Why an azeotrope drifts with temperature

1. The system and the conventions

A still recovers a rinse liquid from wafer drying. The liquid is treated as a model mixture of the 1-propanol–water kind: component 1 stands for the alcohol, component 2 for the water. All material parameters below are assumed, so every number is a result of the model.

Conventions:
• x is the mole fraction of component 1 in the liquid, y that in the vapour.
• p₁ = y p and p₂ = (1 − y) p are the partial pressures, p the total pressure.
• L₁ and L₂ are the partial molar heats of vaporisation: the molar enthalpy of i in the vapour minus its partial molar enthalpy in the liquid of composition x.
• The vapour is ideal, and the volume of the liquid is neglected, so that the chemical potentials in the liquid do not depend on p.
• Liquid and vapour stay in equilibrium. When T changes, p follows.

An azeotrope is a state with y = x and 0 < x < 1. Its composition is called x_az.

The model liquid has the excess Gibbs energy w x(1 − x) per mole, with w constant. With A = w/(RT), its partial pressures are

p₁ = x P₁ exp[A(1 − x)²],  p₂ = (1 − x) P₂ exp[A x²].

P₁ and P₂ are the vapour pressures of the pure liquids. Their heats of vaporisation, L₁° and L₂°, are taken as constant, which gives

P_i(T) = P_i(T₀) exp[−(L_i°/R)(1/T − 1/T₀)].

Assumed parameters: w = 4.5 kJ/mol, L₁° = 44 kJ/mol, L₂° = 41 kJ/mol and, at T₀ = 360 K, P₁ = 70 kPa and P₂ = 60 kPa.

Dividing p₁ by p₂ gives the vapour composition:

y/(1 − y) = [x/(1 − x)] (P₁/P₂) exp[A(1 − 2x)].  (1)

For y = x the factor after the bracket must equal 1, hence

x_az = [1 + ln(P₁/P₂)/A]/2.  (2)

At 360 K this gives x_az = 0.551. Call this number x*.

The question: the still is to run at the lower temperature T₁ = 320 K. What is the azeotropic composition there?

2. An attempt that is WRONG

The following argument contains an error and ends in a wrong answer. Read it with a pencil and mark the first line you would refuse to sign.

W1. At 360 K, liquid and vapour both have the composition x*.
W2. Boiling at this temperature and pressure therefore leaves the composition of the liquid unchanged.
W3. A liquid that boils unchanged is like a compound: its composition is fixed, and it counts as one component at every temperature.
W4. With one component and two phases, the phase rule gives F = 1 − 2 + 2, one degree of freedom. Choosing T fixes p, and the composition does not enter.
W5. Hence dx_az/dT = 0, and at 320 K the azeotrope still lies at x = 0.551.

WRONG ANSWER: x_az(320 K) = 0.551.

3. The symptom

There is a direct test. Put a liquid of composition x* into equilibrium with its vapour at 320 K. If W5 were true, the vapour would have the same composition.

Stop and predict: will y equal x*, exceed it or fall below it? Use L₁° > L₂° to decide which pure vapour pressure falls more on cooling.

Answer: P₁ falls by the larger factor, so P₁/P₂ decreases. On cooling, A = w/(RT) grows, and since x* > 1/2 the exponent A(1 − 2x*) becomes more negative. Both changes lower the right-hand side of (1), so y falls below x*. The numbers are

liquid: x = 0.551,  vapour: y = 0.515.

The two phases differ, so this liquid is not an azeotrope at 320 K. When it boils there, the vapour carries off less of component 1 than the liquid contains, and the remaining liquid grows richer in component 1.

4. The faulty line

W1 and W2 are correct. They speak of one temperature and one pressure. The fault is W3, which turns a statement about one state into a statement about all temperatures.

The composition of a stoichiometric compound is set by its formula. The composition of an azeotrope is set by the equation y(T, x) = x, and T stands in that equation.

Stop and predict: how many degrees of freedom does the azeotrope have if the components are counted properly?

Answer: two components and two phases give F = 2 − 2 + 2, two degrees of freedom. The condition y = x removes one, which leaves one. This is the same count as in W4, but it has another meaning: one free variable T determines both p and x_az. The azeotropes form a line in the space of T, p and x, and the count does not make that line run at constant x.

5. The mended derivation

Step 1: how the partial pressures respond to T.

For each component, the chemical potential in the liquid equals that in the ideal vapour:

μ_i(liquid) = μ_i°(T) + RT ln(p_i/p°),

where p° is the standard pressure. Divide by T and differentiate at constant x. The Gibbs–Helmholtz relation turns each derivative of μ/T into −H/T², so that

(∂ ln p_i/∂T)_x = L_i/(RT²).  (3)

Step 2: how the vapour composition responds to T.

Since y/(1 − y) = p₁/p₂, the difference of the two equations (3) gives the derivative of ln[y/(1 − y)]. The derivative of this logarithm with respect to y is 1/[y(1 − y)]. Therefore

(∂y/∂T)_x = y(1 − y)(L₁ − L₂)/(RT²).  (4)

Stop and predict: at an azeotrope, is (4) already the shift dx_az/dT?

Answer: no. Equation (4) holds the liquid composition fixed, while the azeotrope has to move to a new liquid composition at which y = x holds again.

Step 3: follow the azeotrope.

Differentiate y(T, x_az(T)) = x_az(T) along the line:

(∂y/∂T)_x + (∂y/∂x)_T dx_az/dT = dx_az/dT.

Write y′ for (∂y/∂x)_T at the azeotrope. If y′ ≠ 1, solving for the shift and inserting (4) with y = x gives the Vrevsky law:

dx_az/dT = x(1 − x)(L₁ − L₂)/[RT²(1 − y′)].  (5)

All quantities on the right are taken at the azeotrope. The answer of W5, a zero slope, would require L₁ = L₂ there.

Step 4: find the sign of 1 − y′.

At constant T, the Gibbs–Duhem equation of the liquid reads x d ln p₁ + (1 − x) d ln p₂ = 0. Inserting p₁ = y p and p₂ = (1 − y) p gives

(∂ ln p/∂x)_T = [(y − x)/(y(1 − y))] (∂y/∂x)_T.  (6)

At y = x the slope of the pressure curve vanishes. One more derivative, taken at that point, gives

(∂² ln p/∂x²)_T = −y′(1 − y′)/[x(1 − x)].  (7)

In a liquid that is stable against demixing, with ∂μ₁/∂x > 0 and ∂μ₂/∂x < 0, p₁ rises and p₂ falls as x grows. Then p₁/p₂ rises, and y′ > 0. With y′ ≠ 1, equation (7) leaves two cases:

• pressure maximum: y′ < 1, and dx_az/dT has the sign of L₁ − L₂;
• pressure minimum: y′ > 1, and dx_az/dT has the opposite sign.

In words: on heating, a pressure-maximum azeotrope gains the component with the larger partial molar heat of vaporisation, and a pressure-minimum azeotrope loses it.

6. The size of the error

Apply (3) to the partial pressures of the model:

L₁ = L₁° − w(1 − x)²,  L₂ = L₂° − w x².

At 360 K and x = x* the difference L₁ − L₂ is 3.46 kJ/mol. Differentiating (1) with respect to x at the azeotrope gives

y′ = 1 − 2x(1 − x)A = 0.256.

This lies between 0 and 1, so the azeotrope is a pressure maximum. The liquid is stable at both temperatures, because x(1 − x) ≤ 1/4 and A/2 < 1 keep 1 − 2x(1 − x)A positive at every composition.

Stop and predict: on cooling from 360 K to 320 K, does the azeotrope gain or lose component 1?

Answer: component 1 has the larger L, and a pressure-maximum azeotrope gains it on heating. On cooling the azeotrope loses it.

With this y′ the factor x(1 − x) cancels in (5), and A R T² = wT leaves

dx_az/dT = (L₁ − L₂)/(2wT) = 0.00107 K⁻¹.  (8)

In this model the slope is the same at every temperature. To see this, insert P₁(T) and P₂(T) into (2): the factor 1/A is proportional to T, the logarithm is a constant plus a term in 1/T, and their product is linear in T. The slope (8) may therefore be multiplied by the whole temperature step:

x_az(T₁) = x* + (T₁ − T₀) dx_az/dT = 0.509.

Comparison at 320 K:

wrong answer: 0.551
mended answer: 0.509
error in mole fraction: 0.0427
error relative to the mended answer: 8.40 %

The zero of y − x, which marks the azeotrope, moves to a smaller x on cooling, and at x* the curve for 320 K already lies below zero. The curves show y − x from (1) against the liquid composition at 360 K and 320 K, with w = 4.5 kJ/mol and the other assumed parameters unchanged.

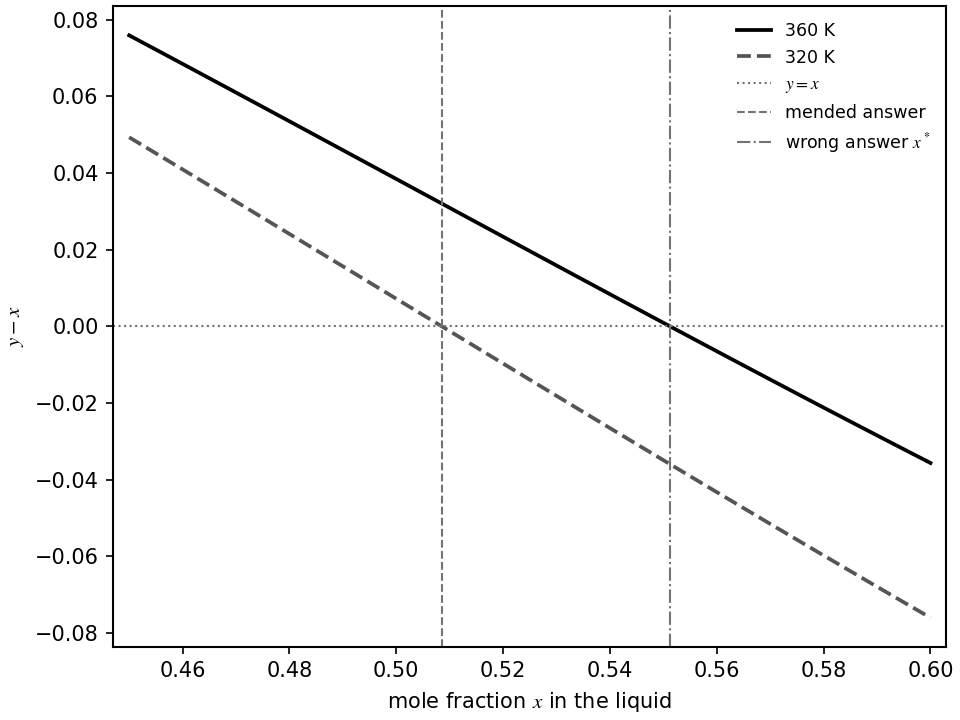

7. Why a pressure reading hides the slip

Stop and predict: would the wrong composition also spoil the calculated pressure of the azeotrope to first order in the temperature step?

Follow the pressure along the line of azeotropes:

d ln p_az/dT = (∂ ln p/∂T)_x + (∂ ln p/∂x)_T dx_az/dT.

By (6) the last term vanishes at y = x. Adding the two partial pressures and using (3) gives the first term, so that

d ln p_az/dT = [x L₁ + (1 − x) L₂]/(RT²).

The answer is no: to first order, the pressure is the same whether the composition is frozen or allowed to move. For the full step to 320 K, the liquid frozen at x* has a pressure of 16.761 kPa and the true azeotrope one of 16.769 kPa. The relative difference is 0.049 %, less than one fiftieth of the relative error in composition. The comparison of y with x in section 3 is the sharper test.

8. A last prediction

Reverse the sign of w and keep the other assumed parameters. Equation (2) then puts the azeotrope at x = 0.449 at 360 K, and y′ = 1 − 2x(1 − x)A exceeds 1 because A is negative. Which way does the azeotrope move on heating?

Answer: it is now a pressure minimum. L₁ − L₂ is still positive, so the azeotrope loses component 1. Equation (8) gives dx_az/dT = −0.00107 K⁻¹.